\section*{Second-kind electro-osmotic slip and its instability threshold: a one-mode model}

\textbf{Result.} When a depleted electrolyte carries an extended space charge at a cation-consuming wall, lateral differences in ion flux drive a slip. If $V$ is the potential drop across the space charge, a short-wave disturbance grows when
\begin{equation}
\Lambda\equiv\left(\frac{zeV}{k_BT}\right)^2 Pe>32,\qquad
Pe=\frac{\varepsilon}{\eta D}\left(\frac{k_BT}{ze}\right)^2 .
\label{eq:result}
\end{equation}
One lateral Fourier mode in a half-space gives this in closed form. A layer of finite thickness then serves as the comparison.

\subsection*{Premises and conventions}

The model system is a copper(II) salt with a divalent anion, without supporting electrolyte, at a flat copper wiring film. The film lies at $y=0$ and the liquid at $y>0$. The film takes up cations, blocks anions and stays flat. The velocity is $(u,w)$, and $c$ is the number density of each ion in the neutral liquid. The permittivity $\varepsilon$ includes $\varepsilon_0$, $\eta$ is the viscosity, and $D$ is the salt diffusivity. The flow obeys the Stokes equations without inertia.

The space charge has thickness $\delta(x)$, small compared with the lateral scale. It contains cations only, and they move by drift. At its outer edge the field and the shear vanish. The potential $\phi$ is $0$ at this edge and $-V$ at the film, with $V>0$ independent of $x$. The lateral pressure gradient of the outer liquid is omitted inside the space charge.

\subsection*{Step 1: the slip}

Let $b$ be the cation mobility and $J$ the current density towards the film. Poisson's equation and drift give $J=-\varepsilon b\,\phi_{yy}\phi_y$. Integration from the edge yields
\begin{equation}
\phi=-V\left(1-\frac{y}{\delta}\right)^{3/2},\qquad
J=\frac{9\,\varepsilon b V^2}{8\,\delta^3}.
\label{eq:esc}
\end{equation}
At fixed $V$, therefore, $\delta\propto J^{-1/3}$.

The normal force balance gives the pressure $p=\varepsilon\phi_y^2/2$. The lateral balance becomes
\begin{equation}
\eta u_{yy}=\varepsilon\left(\phi_y\phi_{xy}-\phi_{yy}\phi_x\right)
=-\frac{\varepsilon V^2\delta_x}{\delta^3}\,\frac94\left(1-\frac y\delta\right).
\end{equation}
With $u=0$ at the film and $u_y=0$ at the edge, the edge velocity is $-\int_0^\delta y\,u_{yy}\,dy$, so
\begin{equation}
u_s=\frac{3\varepsilon V^2}{8\eta}\,\partial_x\ln\delta
=-\frac{\varepsilon V^2}{8\eta}\,\partial_x\ln J .
\end{equation}

In the neutral liquid next to the space charge, zero anion flux requires $ze\,c\,\phi_y/k_BT=c_y$. The cation flux towards the film is then $2D_+c_y$, where $D_+$ is the cation diffusivity. Hence $J=2zeD_+c_y$, and
\begin{equation}
u_s=-M\,\partial_x\ln\left.\frac{\partial c}{\partial y}\right|_{y=0},\qquad
M=\frac{\varepsilon V^2}{8\eta}.
\label{eq:slip}
\end{equation}
The slip runs from places of high flux to places of low flux.

\subsection*{Step 2: one mode in a half-space}

On the outer scale the space charge shrinks to the plane $y=0$, where $c=0$ and $w=0$. The resting profile is $c=Gy$ with $G>0$. Add the disturbance
\begin{equation}
c_1=C(y)\cos kx\,e^{\sigma t},\quad w=W(y)\cos kx\,e^{\sigma t},\quad
u=U(y)\sin kx\,e^{\sigma t}.
\end{equation}
The Stokes solution that vanishes at the wall and far away is
\begin{equation}
W=a\,y\,e^{-ky}.
\end{equation}
Continuity, $kU+W'=0$, and the linearised slip, $U(0)=MkC'(0)/G$, give
\begin{equation}
a=-\frac{Mk^2}{G}\,C'(0).
\label{eq:close}
\end{equation}
Where the flux is raised, $a$ has the sign that carries liquid towards the film.

The salt balance is $D(C''-\kappa^2C)=GW$ with $\kappa^2=k^2+\sigma/D$ and $C(0)=0$. Multiplying by $e^{-\kappa y}$ and integrating by parts twice, for $\mathrm{Re}\,\kappa>0$, yields
\begin{equation}
C'(0)=-\frac GD\int_0^\infty e^{-\kappa y}\,W\,dy
=-\frac{Ga}{D(k+\kappa)^2}.
\end{equation}
Inserting this into \eqref{eq:close} gives $(k+\kappa)^2=k^2m$ with $m=M/D=\Lambda/8$. The root with $\mathrm{Re}\,\kappa>0$ is $\kappa=k(\sqrt m-1)$, which exists for $m>1$. Its growth rate is
\begin{equation}
\sigma=Dk^2\left(m-2\sqrt m\right).
\label{eq:growth}
\end{equation}
Growth requires $m>4$, which is \eqref{eq:result}. The wavenumber has dropped out of the threshold. Above it, $\sigma$ rises as $k^2$, so this limiting model selects no wavelength of fastest growth.

At threshold two basis functions, $ye^{-ky}$ and $y^2e^{-ky}$, carry the whole concentration disturbance:
\begin{equation}
C=-\frac{Ga}{4k^2D}\left(y+ky^2\right)e^{-ky}.
\end{equation}

\subsection*{Step 3: comparison with a layer of thickness $L$}

Now place a reservoir plane at $y=L$, with fixed $c=c_0$, $w=0$ and zero shear. Then $G=c_0/L$. Write $q=kL$ and $s=1-y/L$. The flow is
\begin{equation}
W\propto\cosh q\,\sinh qs-s\,\sinh q\,\cosh qs .
\end{equation}
For a stationary disturbance, $\sigma=0$, the weight $e^{-\kappa y}$ is replaced by $\sinh qs/\sinh q$, which vanishes at the reservoir. The same steps give
\begin{equation}
m=\frac{W'(0)}{k^2\displaystyle\int_0^L\frac{\sinh qs}{\sinh q}\,W\,dy},
\end{equation}
and, after integration,
\begin{equation}
\Lambda(q)=32\,\frac{\sinh2q-2q}{\sinh2q+2q-4q^2\coth q}.
\label{eq:finite}
\end{equation}
The denominator is positive because $W>0$ inside the layer, which follows from the concavity of $\tanh$. The relative excess over the half-space value is
\begin{equation}
\frac{\Lambda}{32}-1=\frac{4q\,(q\coth q-1)}{\sinh2q+2q-4q^2\coth q}
\;\sim\;8q(q-1)e^{-2q}\quad(q\to\infty).
\end{equation}
It is positive because $\tanh q<q$. The stationary threshold thus approaches 32 from above for short waves. The thickness enters through an exponentially small term, so it is absent at leading order.

The threshold falls steeply at small $q$ and then flattens onto the half-space value. The plot shows $\Lambda(q)$ from \eqref{eq:finite} for a stationary disturbance, $\sigma=0$, with the half-space threshold as a horizontal line. At $q=4$ the layer's threshold lies only 3.3 % above that line.

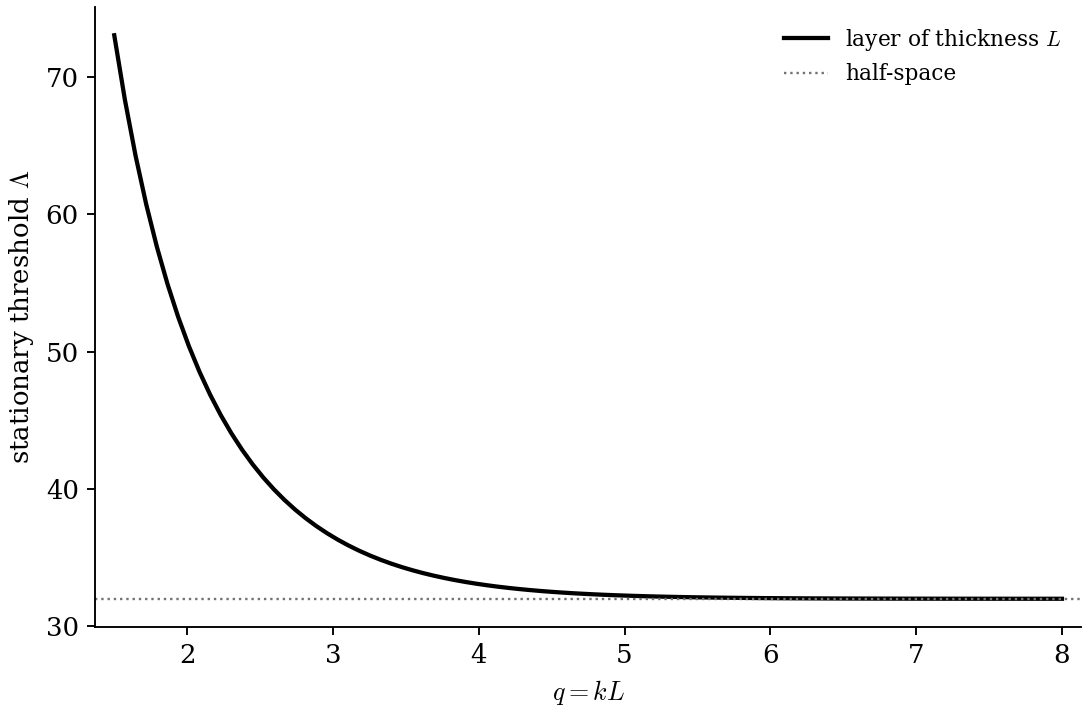

\subsection*{Numbers for the model bath}

The temperature is set to 298 K and $z=2$. The other inputs are assumed: relative permittivity 80, viscosity 0.001 Pa\,s, salt diffusivity 1000 $\mu$m$^2$/s, layer thickness 100 $\mu$m and reservoir concentration 10 mol/m$^3$.

These give $k_BT/ze=$ 12.8 mV and $Pe=$ 0.117. The half-space threshold is
\begin{equation}
V_c=\sqrt{\frac{32\,\eta D}{\varepsilon}},
\end{equation}
which equals 0.2125 V. At fixed $\varepsilon$, $\eta$ and $D$, neither $z$ nor $T$ enters $V_c$.

\begin{center}
\begin{tabular}{cccc}
$kL$ & wavelength ($\mu$m) & $\Lambda$ & threshold $V$ (V)\\
\hline
2 & 314 & 50.7237 & 0.2676\\
4 & 157 & 33.0718 & 0.2161\\
8 & 78.5 & 32.0016 & 0.2126\\
\end{tabular}
\end{center}

For an assumed space-charge drop of 0.3 V, $m=$ 7.97, which lies above 4. At the wavenumber $k=8/L$, equation \eqref{eq:growth} gives a growth rate of 14.9 s$^{-1}$.

The thin-layer premise can be checked in the same model. Combining \eqref{eq:esc} with $J=2zeD_+c_0/L$ and the Einstein relation $b=zeD_+/k_BT$, with $c_0$ as a number density, gives
\begin{equation}
\delta^3=\frac{9\,\varepsilon V^2L}{16\,k_BT\,c_0}.
\end{equation}
At 0.3 V this is $\delta=$ 525 nm. For $k=8/L$ the product $k\delta$ is 0.0420, below one tenth.